\section*{Inferring channel depth and liner force from opening-dependent stress}

A compressive SiN liner with an opening over a Si p-channel device pushes on the silicon at the two edges of the opening. This page infers the force at each edge and the channel depth from stress readings at several openings, then finds the opening that gives the largest compression at that depth.

\subsection*{Model and sign convention}

Let $x$ run along the channel, $z$ down into the silicon and $y$ along the channel width. Tension is positive. The silicon is a linear elastic, isotropic half-space $z>0$ in plane strain, free of stress before the liner is added. The liner covers $|x|>a$ and extends without end on both sides, so the opening is $2a$. We treat it as a membrane with a fixed force $N=-F$ per unit width, where $F>0$ means compression. The surface inside the opening carries no load; gate and spacers are not part of the model.

Isotropy is a premise of the model. The elastic constants compiled by Oses (2018) give silicon the ratio $2C_{44}/(C_{11}-C_{12})=1.56$, whereas an isotropic solid has 1. The inferred parameters therefore belong to the isotropic model.

Force balance on a strip of liner makes the tangential load on the silicon equal to $dN/dx$. At $x=a$, $N$ jumps from 0 to $-F$; at $x=-a$ it jumps from $-F$ to 0. The loads are thus $-F$ at $x=a$ and $+F$ at $x=-a$, both directed into the opening.

For one line load $P$ per unit width, acting along $+x$ at the origin, Flamant's solution is
\begin{equation}
(\sigma_{xx},\sigma_{xz},\sigma_{zz})
=-\frac{2P}{\pi}\,\frac{(x^3,\;x^2z,\;xz^2)}{(x^2+z^2)^2}.
\end{equation}
These stresses satisfy both equilibrium equations, and $\sigma_{xx}+\sigma_{zz}$ is harmonic, as compatibility requires. Away from the load the surface tractions vanish. The shear stress on a plane at depth $z$ integrates to $-P$, which balances the applied load.

Midway between the edges, the load $+F$ is seen from a relative position $x=+a$ and the load $-F$ from $x=-a$. Since $\sigma_{xx}$ is odd in $x$, the two contributions add. The magnitude of the compression, $s=-\sigma_{xx}(0,z)$, is
\begin{equation}
s(a,z)=\frac{4F a^3}{\pi(a^2+z^2)^2}.
\end{equation}

\subsection*{The best opening at a given depth}

At fixed $F$ and $z$,
\begin{equation}
\frac{\partial\ln s}{\partial a}
=\frac{3}{a}-\frac{4a}{a^2+z^2}
=\frac{3z^2-a^2}{a(a^2+z^2)} .
\end{equation}
The derivative is positive for $a<\sqrt3\,z$ and negative for $a>\sqrt3\,z$. Hence $s$ has one maximum, with
\begin{equation}
2a_{\rm opt}=2\sqrt3\,z,\qquad
s_{\max}=\frac{3\sqrt3\,F}{4\pi z}.
\end{equation}
To use this result we need $z$ for the opening, and both $F$ and $z$ for the peak stress.

\subsection*{The inverse problem}

The readings below were made up for this exercise and rounded as data are. They stand for mid-opening stresses in devices that share one channel depth and one liner, but differ in opening. Each reading has an independent error of zero mean and standard uncertainty $u=3$ MPa, rounding included. The openings are taken as exact. The last column is the fit obtained further down.

\begin{center}
\begin{tabular}{ccc}
Opening $2a$ (nm) & Reading $s$ (MPa) & Fit (MPa)\\
\hline
40 & 80 & 77.9\\
80 & 256 & 258.7\\
120 & 347 & 344.3\\
200 & 330 & 332.2\\
320 & 253 & 251.8
\end{tabular}
\end{center}

\textbf{Task.} Find $F$, $z$, the best opening and the peak stress, each with its uncertainty. The liner thickness is given as 15 nm; find the liner stress too.

\subsection*{Turning the model into a straight line}

Divide $a^3$ by $s$ and take the positive square root:
\begin{equation}
Y\equiv\sqrt{\frac{a^3}{s}}=A X+B,\qquad
X=a^2,\quad A=\sqrt{\frac{\pi}{4F}},\quad B=Az^2 .
\end{equation}
The slope and intercept give the two unknowns:
\begin{equation}
F=\frac{\pi}{4A^2},\qquad z=\sqrt{\frac{B}{A}} .
\end{equation}

An error $\delta s_i$ changes $Y_i$ by $\delta Y_i=-Y_i\,\delta s_i/(2s_i)$ to first order. The transformed points therefore have unequal uncertainties, and the least-squares weights are
\begin{equation}
w_i=\left(\frac{2s_i}{Y_i u}\right)^2 .
\end{equation}
Define $S_n=\sum_i w_iX_i^n$, $T_n=\sum_i w_iX_i^nY_i$ and $\Delta=S_0S_2-S_1^2$. Minimising $\sum_i w_i(Y_i-AX_i-B)^2$ gives
\begin{equation}
A=\frac{S_0T_1-S_1T_0}{\Delta},\qquad
B=\frac{S_2T_0-S_1T_1}{\Delta}.
\end{equation}
Because $\Delta=\frac12\sum_{i,j}w_iw_j(X_i-X_j)^2$, at least two different openings are needed. Repeating one opening leaves $\Delta=0$ and cannot separate $F$ from $z$.

With $a$ in nm and $s$ in GPa, the readings give $A=0.1473$ nm$^{-1/2}$\,GPa$^{-1/2}$ and $B=261.6$ nm$^{3/2}$\,GPa$^{-1/2}$. Since 1 GPa\,nm equals 1 N/m, the parameters are
\begin{equation}
F=36.2\ \text{N/m},\qquad z=42.1\ \text{nm}.
\end{equation}

Two checks come before the error analysis. First, no reading in the table differs from its fitted value by as much as $2u$. The sum of squared residuals in units of $u^2$ is 2.8; five readings and two fitted parameters leave three degrees of freedom. Second, minimising $\sum_i[s_i-s(a_i,z)]^2$ directly over $F$ and $z$, without the square root, gives $z=42.1$ nm. The two depths differ by less than the uncertainty of $z$ derived next.

\subsection*{How reading errors carry through}

The weights contain the readings, so they change as well when a reading changes. In the normal equations, a change of weight multiplies a residual. For error-free data the residuals vanish, so this contribution is of second order in the errors. To first order we may hold the weights fixed:
\begin{equation}
\delta A=\sum_i\frac{w_i(S_0X_i-S_1)}{\Delta}\,\delta Y_i,\qquad
\delta B=\sum_i\frac{w_i(S_2-S_1X_i)}{\Delta}\,\delta Y_i .
\end{equation}
The errors $\delta Y_i$ are independent with variance $1/w_i$. Squaring, multiplying and averaging gives
\begin{equation}
\mathrm{var}\,A=\frac{S_0}{\Delta},\qquad
\mathrm{var}\,B=\frac{S_2}{\Delta},\qquad
\mathrm{cov}(A,B)=-\frac{S_1}{\Delta}.
\end{equation}
The covariance is negative: a steeper fitted line comes with a lower intercept.

Now pass to relative errors. From the expressions for $F$, $z$ and $s_{\max}$,
\begin{align}
\delta\ln F&=-2\,\frac{\delta A}{A},\\
\delta\ln z&=\frac12\left(\frac{\delta B}{B}-\frac{\delta A}{A}\right),\\
\delta\ln s_{\max}&=\delta\ln F-\delta\ln z
=-\frac32\frac{\delta A}{A}-\frac12\frac{\delta B}{B}.
\end{align}
Write $r_A^2=\mathrm{var}\,A/A^2$, $r_B^2=\mathrm{var}\,B/B^2$ and $c=\mathrm{cov}(A,B)/(AB)$. The relative standard uncertainties follow as
\begin{align}
u_F^2&=4r_A^2,\\
u_z^2&=\tfrac14\,(r_A^2+r_B^2-2c),\\
u_{\max}^2&=\tfrac14\,(9r_A^2+r_B^2+6c).
\end{align}

For these readings, $u_F=0.93$\,\%, $u_z=0.72$\,\% and $u_{\max}=0.50$\,\%. The peak stress is known better than either parameter from which it is computed. The reason is the covariance $\mathrm{cov}(\ln F,\ln z)=r_A^2-c$, which is positive because $c<0$. An overestimated force comes, on average, with an overestimated depth, and the two errors partly cancel in the ratio $F/z$. Adding $u_F$ and $u_z$ in quadrature as if they were independent would give 1.2\,\%, which is too large.

\subsection*{Errors shared by all readings}

Suppose that every stress reading carries the same unknown factor $1+\kappa$. All $Y_i$ are then multiplied by $(1+\kappa)^{-1/2}$, and all weights by one common factor that cancels from $A$ and $B$. Both $A$ and $B$ scale as $(1+\kappa)^{-1/2}$. Their ratio, and with it $z$ and the best opening, stays the same, while $F$ and $s_{\max}$ are multiplied by $1+\kappa$.

For this exercise, take a given standard uncertainty of 2\,\% for $\kappa$, independent of the reading errors. The relative uncertainty of $F$ grows to 2.2\,\% and that of $s_{\max}$ to 2.1\,\%; that of $z$ does not grow.

A common factor $1+\lambda$ in the openings acts differently. The model stress is unchanged when $a$, $z$ and $F$ are all multiplied by the same factor. The inferred $z$ and $F$ therefore both scale with $1+\lambda$, and the inferred peak stress keeps its value. Stress calibration thus limits the peak stress, and length calibration limits the best opening.

\subsection*{Answer}

With standard uncertainties that include the common stress factor, the model gives:

\begin{center}
\begin{tabular}{lcc}
Quantity & Value & Uncertainty\\
\hline
Edge force $F$ (N/m) & 36.2 & 0.8\\
Channel depth $z$ (nm) & 42.1 & 0.3\\
Best opening $2a_{\rm opt}$ (nm) & 146.0 & 1.0\\
Peak compression $s_{\max}$ (MPa) & 355 & 7
\end{tabular}
\end{center}

The membrane force is stress times thickness, so the liner stress is $-F/t=-2.41$ GPa for the given thickness $t$, taken as exact.

How does the compression fall off on either side of the best opening? The plot shows the mid-opening compression $s$ against the opening $2a$, with the force and depth held at their fitted values $F=36.2$ N/m and $z=42.1$ nm, together with the five readings. The curve drops steeply towards narrow openings and more gently towards wide ones, and the readings lie on both sides of the maximum at 146.0 nm.

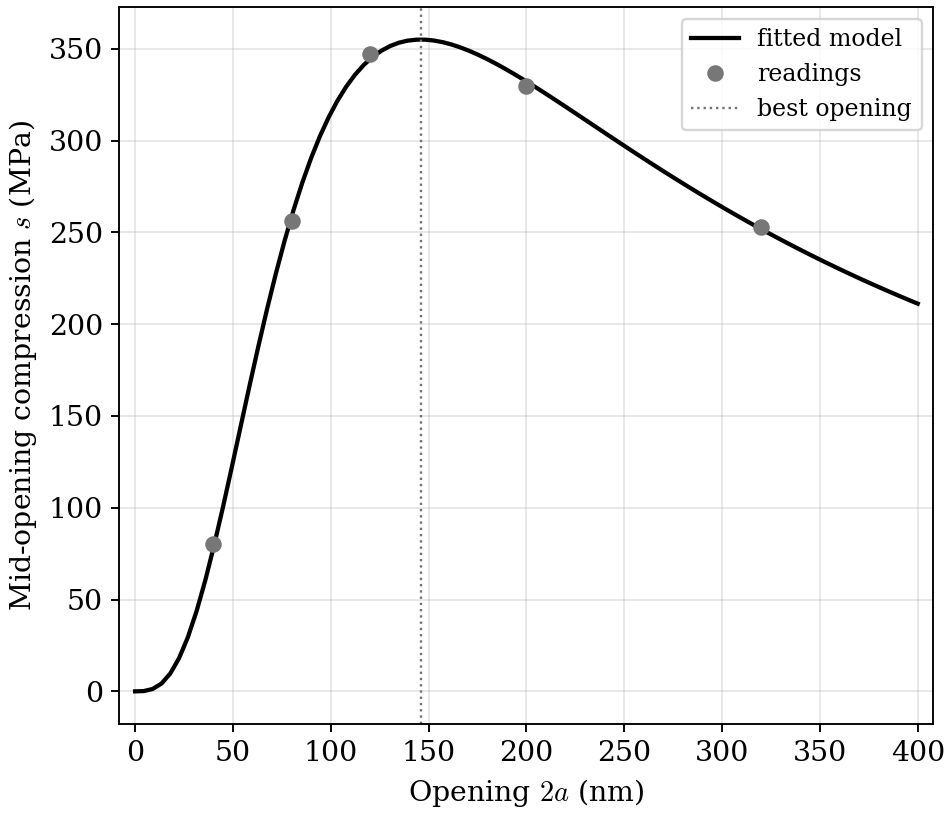

\subsection*{What the depth error costs}

If we pattern the opening from the inferred depth, a relative error $\varepsilon$ in $z$ puts the half-opening at $a=\sqrt3\,z(1+\varepsilon)$, where $z$ is now the true depth. The stress relative to its maximum is
\begin{equation}
\frac{s}{s_{\max}}=\frac{16(1+\varepsilon)^3}{[1+3(1+\varepsilon)^2]^2}
=1-\frac34\,\varepsilon^2+O(\varepsilon^3).
\end{equation}
The linear term is absent because the opening sits at a maximum. For a zero-mean error with standard deviation $u_z$, the mean relative loss to second order is $\frac34u_z^2$, here 39 parts per million. A depth error thus enters the best opening in first order, but the stress reached with that opening in second order.